# When is disorder weak?

An electron on a one-dimensional chain with random site energies is localized: its amplitude typically decays as $e^{-gn}$ over $n$ sites. If the site energies follow a Cauchy distribution of half-width $G$, the rate $g$ is known exactly. For weak disorder it reduces to a handy estimate,

$$g\simeq\frac{G}{\sqrt{\Delta(4t-\Delta)}},$$

where $t$ is the hopping energy and $\Delta$ is the electron's energy above the bottom of the clean band, which is $4t$ wide. But weak compared with what?

The figure shows by how much the estimate exceeds the exact rate, for three values of $\Delta$. Follow the dotted 1% line from left to right. At each crossing, read $G/t$ and divide it by that curve's $\Delta/t$.

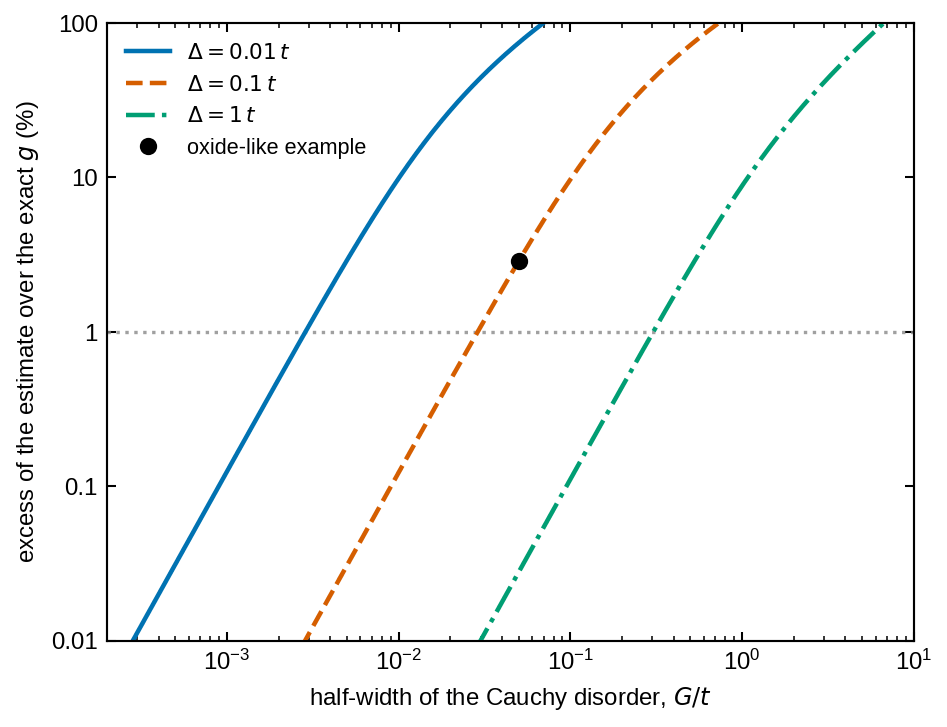

The three quotients nearly agree, although $G$ itself changes a hundredfold. The yardstick is therefore $\Delta$, the distance to the nearer band edge, and not the hopping. The reason is that the exact rate contains $\sqrt{\Delta^2+G^2}$, which the estimate expands in powers of $G/\Delta$. The far edge enters in the same way, but at distance $4t-\Delta$ it matters little here.

The lower, straight parts of the curves give a second rule. One decade in $G$ raises the excess by two decades, so the error grows as $(G/\Delta)^2$. Above roughly 10% the curves bend and this power law fails. Their sideways spacing hardly changes, however, so $G/\Delta$ remains the quantity to watch.

Now take a case that is not drawn: $\Delta=0.03\,t$, with an error of at most 0.1%. How much disorder is allowed? Multiply your quotient by 0.03 to get the limit on $G/t$ for 1%. A tenfold smaller error then costs a factor of $\sqrt{10}\approx3.2$ in $G$. You should arrive at $G\approx0.003\,t$. Beyond that limit, the estimate makes the decay length, which is proportional to $1/g$, too short by more than you allowed.